\section*{Two-thirds yield bound for GaAs from GaCl}

\textbf{Student:} I feed GaCl and As$_4$ in N$_2$ over GaAs. If I wait long enough at the right temperature, why shouldn't all the gallium deposit?

\textbf{Lecturer:} Because the chlorine needs gallium to carry it. Take these premises: all gallium is supplied as GaCl, N$_2$ is inert, the solid holds no chlorine, and the chlorine in the gas sits in GaCl or GaCl$_3$. The reaction is
\begin{equation}
3\,\mathrm{GaCl}+\tfrac12\,\mathrm{As_4}=2\,\mathrm{GaAs}+\mathrm{GaCl_3}.
\end{equation}
Per mole of GaCl supplied, let $y$ moles remain as GaCl, $z$ become GaCl$_3$ and $F$ deposit. Gallium and chlorine balances give
\begin{equation}
y+z+F=1,\quad y+3z=1
\;\Rightarrow\; z=\frac{1-y}{3},\quad F=\frac{2(1-y)}{3}.
\end{equation}
Since $y\ge 0$, $F\le 2/3$. No rate and no temperature entered.

\textbf{Student:} That's bookkeeping. Show me a cell that gets near the bound.

\textbf{Lecturer:} Take an isothermal cell of fixed gas volume with a GaAs seed, ideal gases, initial GaCl pressure $P$, and As$_4$ held at pressure $p_A$ by a reservoir. Pure GaAs has unit activity, and $K$ refers to the reaction as written with standard pressure $p^\circ$. The final pressures are $yP$ for GaCl and $(1-y)P/3$ for GaCl$_3$, so equilibrium requires
\begin{equation}
3\kappa y^3+y=1,\qquad
\kappa=K\left(\frac{P}{p^\circ}\right)^2\left(\frac{p_A}{p^\circ}\right)^{1/2}.
\end{equation}
The left side rises with $y$, from 0 at $y=0$ to above 1 at $y=1$, so there is one root between. Put $y=\frac{2}{3\sqrt\kappa}\sinh\theta$ and use $4\sinh^3\theta+3\sinh\theta=\sinh3\theta$. Then $\sinh 3\theta=\frac92\sqrt\kappa$, and
\begin{equation}
F=\frac23\left[1-\frac{2}{3\sqrt\kappa}
\sinh\!\left(\frac13\,\mathrm{arsinh}\frac{9\sqrt\kappa}{2}\right)\right].
\end{equation}

\textbf{Student:} Numbers, please.

\textbf{Lecturer:} Let $P$ be 1000 Pa, $p_A$ be 1000 Pa and $p^\circ$ be 100000 Pa. The two values of $K$ are assumed model parameters, standing for two temperatures.

\begin{center}
\begin{tabular}{cccc}
assumed $K$ & $\kappa$ & $y$ & $F$ \\ \hline
10⁵ & 1 & 0.537 & 0.309 \\
10⁸ & 1000 & 0.0677 & 0.622
\end{tabular}
\end{center}

\textbf{Student:} The larger $K$ deposits more. So a still larger one could pass two thirds!

\textbf{Lecturer:} It can't: $y$ stays positive at every finite $\kappa$. But the equilibrium equation gives $y^3<1/(3\kappa)$, so $y\to0$ and $F\to2/3$ as $\kappa\to\infty$. The bound can't be lowered either.

The plot below shows the cell's equilibrium $F$ against $\kappa$, the only parameter it depends on, with the two table rows marked. The curve rises steadily, then flattens as it closes in on the line at 2/3 from below.

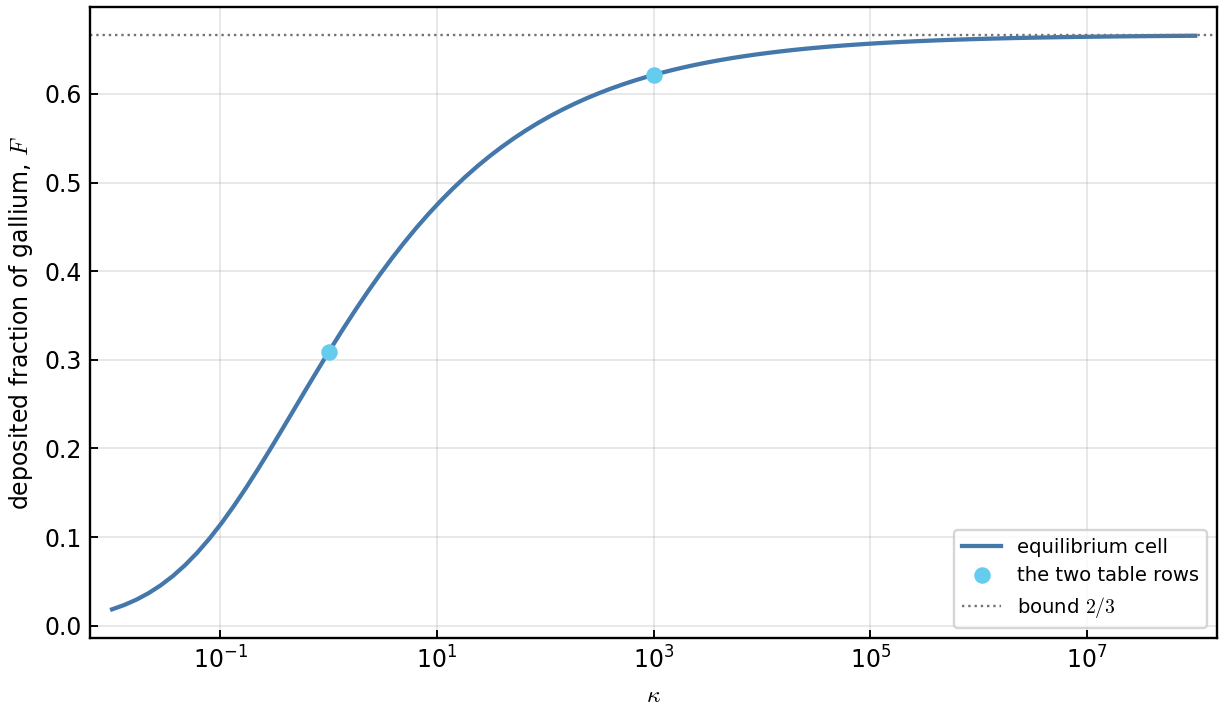

\textbf{Student:} Your cell has two chlorides. What if Ga$_2$Cl$_6$ forms?

\textbf{Lecturer:} Let $g$ be the moles of gallium in all gas species, per mole supplied. If every chlorine is in a gallium chloride with at most three Cl per Ga, as in Ga$_2$Cl$_6$, then
\begin{equation}
1\le 3g,\qquad F=1-g\le\frac23.
\end{equation}
The cell is the case $g=y+z$, and it approaches equality as its GaCl vanishes.

\textbf{Student:} And if I add hydrogen, so that some chlorine leaves as HCl?

\textbf{Lecturer:} Then you've changed a premise. If a fraction $\eta$ of the chlorine leaves as HCl, gallium carries the rest: $1-\eta\le3g$, hence
\begin{equation}
F\le\frac{2+\eta}{3}.
\end{equation}
At $\eta=0$ this is the two-thirds bound. Heating or waiting leaves that limit unchanged; a chlorine carrier without gallium raises it.